\section{Core radius and density from the Friedel tail of a liquid-metal pair potential}

The screened ion--ion potential of a simple liquid metal ends in an oscillation $A\cos(2k_Fr)/r^3$. Its wavenumber gives the density, and its amplitude gives the core radius up to a discrete choice. This page infers both for a model melt of a trivalent wiring metal and carries the data errors through to the results.

\subsection{Conventions and premises}

Hartree atomic units are used: $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$, with lengths in bohr and energies in hartree. Fourier transforms follow
\begin{equation}
f(q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(r),\qquad
f(r)=\frac{1}{2\pi^2r}\int_0^\infty dq\,q\,f(q)\sin(qr).
\end{equation}

\begin{itemize}
\item The ions have valence $Z=3$ and number density $n_i$. The electrons have density $Zn_i=k_F^3/(3\pi^2)$, are unpolarised and are at zero temperature.
\item An ion acts on the electrons through the local Ashcroft empty-core pseudopotential with core radius $r_c$,
\begin{equation}
v(q)=-\frac{4\pi Z}{q^2}\cos(qr_c).
\end{equation}
\item The energy is taken to second order in $v$.
\item Exchange and correlation enter through an assumed local-field factor of Hubbard form, $G(q)=q^2/[2(q^2+k_F^2)]$, so that $G(2k_F)=2/5$.
\end{itemize}

\subsection{The problem}

A pair-potential calculation for the melt is fitted at large $r$ by $A\cos(Qr)/r^3$, with the fit extrapolated to $r\to\infty$. The calculation also gives $q_0$, the smallest wavenumber at which the electron-induced part of $\phi(q)$ vanishes. The values below were made for this exercise and rounded as data are. The errors are standard deviations and are independent.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error \\ \hline
$Q$ (bohr$^{-1}$) & 1.80 & 0.01 \\
$A$ (hartree bohr$^3$) & 0.184 & 0.006 \\
$q_0$ (bohr$^{-1}$) & 1.37 & 0.04
\end{tabular}
\end{center}

Find $k_F$, $n_i$ and $r_c$ with their errors.

\subsection{Step 1: the pair potential}

Let $\delta n$ be the electron density induced by an external potential $v_{\rm ext}$. With the local-field factor,
\begin{equation}
\delta n=\chi_0\left[v_{\rm ext}+\frac{4\pi}{q^2}(1-G)\,\delta n\right].
\end{equation}
Solving for $\delta n=\chi v_{\rm ext}$ gives
\begin{equation}
\chi=\frac{\chi_0}{D},\qquad D(q)=1-\frac{4\pi}{q^2}(1-G)\chi_0 .
\end{equation}
The ions together produce $v_{\rm ext}(\mathbf q)=v(q)\sum_je^{-i\mathbf q\cdot\mathbf R_j}$. The second-order energy is $\frac12\int\frac{d^3q}{(2\pi)^3}\chi|v_{\rm ext}|^2$. Its terms with $i\neq j$ have the form $\frac12\sum_{i\neq j}\phi_{\rm ind}(R_{ij})$ with $\phi_{\rm ind}(q)=\chi v^2$. Adding the direct Coulomb repulsion gives
\begin{equation}
\phi(q)=\frac{4\pi Z^2}{q^2}+\chi(q)\,v(q)^2 .
\end{equation}

For free electrons, summing over both spins and all occupied states gives, for $q>2k_F$,
\begin{equation}
\chi_0(q)=-\frac1{\pi^2}\int_0^{k_F}\!dk\,k^2\int_{-1}^{1}\frac{d\mu}{kq\mu+q^2/2}.
\end{equation}
Doing the integrals, and taking the principal value for $q<2k_F$, leads to the Lindhard form
\begin{equation}
\chi_0=-\frac{k_F}{\pi^2}F(x),\quad
F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\quad x=\frac{q}{2k_F}.
\end{equation}
For $x<1$ both terms of $F$ are positive. For $x>1$ the integrand above is positive, and $F(1)=1/2$. Hence $\chi_0<0$, and since $G<1/2$, $D>1$ at every finite $q>0$. The induced part $\chi v^2$ therefore vanishes where $\cos(qr_c)=0$, and its first zero is
\begin{equation}
q_0=\frac{\pi}{2r_c}.
\end{equation}

\subsection{Step 2: the singularity at $2k_F$}

Set $s=q-2k_F$. Expanding $F$ about $x=1$ gives
\begin{equation}
F=\frac12+\frac{s}{4k_F}\ln\left|\frac{s}{4k_F}\right|+O(s^2\ln|s|).
\end{equation}
The leading singular part of $\chi_0$ is thus $-s\ln|s|/(4\pi^2)$. The factor $G$ is smooth at $2k_F$, so screening changes this part by the derivative
\begin{equation}
\frac{\partial\chi}{\partial\chi_0}=\frac1{D^2}.
\end{equation}
With the screened form factor $w=v(2k_F)/D(2k_F)$, the leading singular part of the pair potential is
\begin{equation}
\phi_{\rm sing}(q)=C\,s\ln|s|,\qquad C=-\frac{w^2}{4\pi^2}.
\end{equation}

The point $q=0$ adds no power-law tail. There
\begin{equation}
\frac{4\pi}{q^2}\chi=-\left[1-G+\frac{q^2}{4\pi|\chi_0|}\right]^{-1}\to-1,
\end{equation}
so the induced part cancels the Coulomb pole. What remains is an even analytic function of $q$ near the origin.

\subsection{Step 3: the tail in real space}

In the inverse transform, $q$ is replaced by $2k_F$ in the factor multiplying the leading singularity. The integral over $s$ may be extended to the whole line with a convergence factor, because this changes the integrand by a function smooth at $s=0$. Since $s\ln|s|$ is odd,
\begin{equation}
\int_{-\infty}^{\infty}\!ds\,s\ln|s|\sin[(2k_F+s)r]
=2\cos(2k_Fr)\int_0^\infty\!ds\,s\ln s\,\sin(sr).
\end{equation}
The last integral is defined with a factor $e^{-\epsilon s}$. For $p=\epsilon-ir$ and Euler's constant $\gamma$,
\begin{equation}
\int_0^\infty ds\,s\ln s\,e^{-ps}=\frac{1-\gamma-\ln p}{p^2}.
\end{equation}
As $\epsilon\to0^+$, $p^2\to-r^2$ and $\ln p\to\ln r-i\pi/2$. The imaginary part tends to $-\pi/(2r^2)$, so the full-line integral is $-\pi\cos(2k_Fr)/r^2$. Therefore
\begin{equation}
\phi(r)\to\frac{2k_FC}{2\pi^2r}\left[-\frac{\pi\cos(2k_Fr)}{r^2}\right]
=A\,\frac{\cos(2k_Fr)}{r^3},\qquad A=\frac{k_Fw^2}{4\pi^3}.
\end{equation}
The next singular terms are of order $s^2\ln^2|s|$ and contribute at order $\ln r/r^4$. They drop out of the extrapolated amplitude.

\subsection{Step 4: inversion}

The wavenumber gives $k_F=Q/2$ and hence
\begin{equation}
n_i=\frac{k_F^3}{3\pi^2Z},\qquad \frac{\sigma_n}{n_i}=3\,\frac{\sigma_Q}{Q}.
\end{equation}
The results are $k_F=$ 0.900 $\pm$ 0.005 bohr$^{-1}$ and $n_i=$ 0.0554 $\pm$ 9.2 × 10⁻⁴ \AA$^{-3}$.

For the amplitude, put $\theta=2k_Fr_c$. At $q=2k_F$,
\begin{equation}
v=-\frac{\pi Z\cos\theta}{k_F^2},\qquad
D=1+\frac{1-G(2k_F)}{2\pi k_F}.
\end{equation}
Inserting these in $A$ gives
\begin{equation}
A=\frac{Z^2\cos^2\theta}{4\pi k_F^3D^2}
\quad\Longrightarrow\quad
|\cos\theta|=\frac{D}{Z}\sqrt{4\pi k_F^3A}.
\end{equation}
The data give $D=$ 1.106 and $|\cos\theta|=$ 0.479. Because the amplitude contains the square of the form factor, it leaves the sign of $\cos\theta$ open. With $\alpha=\arccos|\cos\theta|$ between $0$ and $\pi/2$, the positive solutions are $\theta=\alpha,\ \pi-\alpha,\ \pi+\alpha,\dots$

The zero $q_0$ selects among them. Each candidate predicts $q_0=\pi/(2r_c)$, with $r_c=\theta/Q$.

\begin{center}
\begin{tabular}{llll}
$\theta$ & $r_c$ (bohr) & predicted $q_0$ (bohr$^{-1}$) & distance from datum, in $\sigma_{q_0}$ \\ \hline
$\alpha$ & 0.595 & 2.64 & 32 \\
$\pi-\alpha$ & 1.15 & 1.37 & 0.10 \\
$\pi+\alpha$ & 2.34 & 0.671 & 17
\end{tabular}
\end{center}

The second candidate agrees within one standard deviation, while the first and third miss by more than ten. Larger $\theta$ moves the predicted zero still lower, so the remaining solutions are excluded as well. The form factor has thus changed sign below $2k_F$, and
\begin{equation}
r_c=\frac{\pi-\alpha}{Q}.
\end{equation}

Three core radii in the plotted range reproduce the fitted amplitude, and the radius $\pi/(2q_0)$ from the zero falls next to the second of them. The curve is the amplitude formula as a function of $r_c$, with $Z=3$, $k_F=0.900$ bohr$^{-1}$ and $G(2k_F)=2/5$ held fixed.

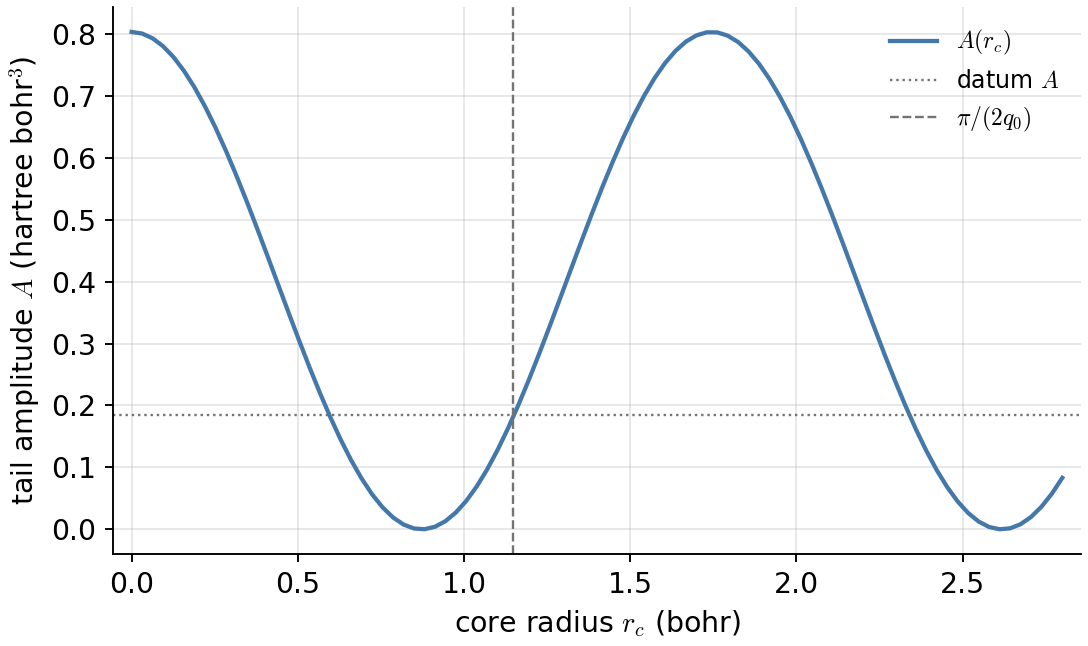

\subsection{Step 5: how the errors carry through}

Take the logarithm of the amplitude formula and differentiate. At fixed $G(2k_F)$, $d\ln D=-[(D-1)/D]\,d\ln k_F$, so
\begin{equation}
d\ln A=-2\tan\theta\,d\theta-\left(1+\frac2D\right)d\ln k_F .
\end{equation}
Since $d\theta=\theta\,(d\ln k_F+d\ln r_c)$ and $d\ln k_F=d\ln Q$,
\begin{equation}
d\ln r_c=g_A\,d\ln A+g_Q\,d\ln Q,
\end{equation}
\begin{equation}
g_A=-\frac{1}{2\theta\tan\theta},\qquad
g_Q=-1-\frac{1+2/D}{2\theta\tan\theta}.
\end{equation}
On the selected branch $\tan\theta<0$, so the two terms of $g_Q$ have opposite signs and partly cancel. The values are $g_A=$ 0.132 and $g_Q=$ −0.630. For independent errors,
\begin{equation}
\left(\frac{\sigma_{r_c}}{r_c}\right)^2
=g_A^2\left(\frac{\sigma_A}{A}\right)^2+g_Q^2\left(\frac{\sigma_Q}{Q}\right)^2 .
\end{equation}

The linear contributions can be checked by solving again with one datum moved up and down by its error. Half the difference between the two solutions is listed beside each linear value.

\begin{center}
\begin{tabular}{lll}
Source & linear error of $r_c$ (bohr) & half-difference (bohr) \\ \hline
$A$ & 0.00494 & 0.00494 \\
$Q$ & 0.00403 & 0.00403
\end{tabular}
\end{center}

The inferred core radius is
\begin{equation}
r_c=\text{1.150}\pm\text{0.006}\ \text{bohr}.
\end{equation}
The zero alone gives $r_c=\pi/(2q_0)=$ 1.15 $\pm$ 0.03 bohr, because $\sigma_{r_c}/r_c=\sigma_{q_0}/q_0$ in that case. The tail determines $r_c$ with less than a third of this error. The zero serves to choose the branch.

\subsection{Step 6: dependence on the assumed local field}

The amplitude contains $G$ through $D$. At fixed $A$ and $Q$, $|\cos\theta|$ is proportional to $D$, so $-\tan\theta\,d\theta=d\ln D$ and
\begin{equation}
\frac{\partial r_c}{\partial G}=\frac{1}{4\pi k_F^2D\tan\theta}.
\end{equation}
The derivative is negative here: a larger $G$ means a smaller $D$, hence a smaller $|\cos\theta|$ and a $\theta$ closer to $\pi/2$. An assumed increase of $G(2k_F)$ by 0.1 shifts $r_c$ by −0.0048 bohr to first order. This model dependence is smaller than the data error, but repeating the fit with better statistics doesn't reduce it. It is therefore quoted separately from $\sigma_{r_c}$.

\subsection{Which datum to improve}

The amplitude makes the larger contribution to the data error. Halving $\sigma_A$ lowers $\sigma_{r_c}$ to 0.0047 bohr, whereas halving $\sigma_Q$ lowers it to 0.0053 bohr. For the density the order is reversed: $\sigma_n$ depends on $\sigma_Q$ and is independent of $\sigma_A$.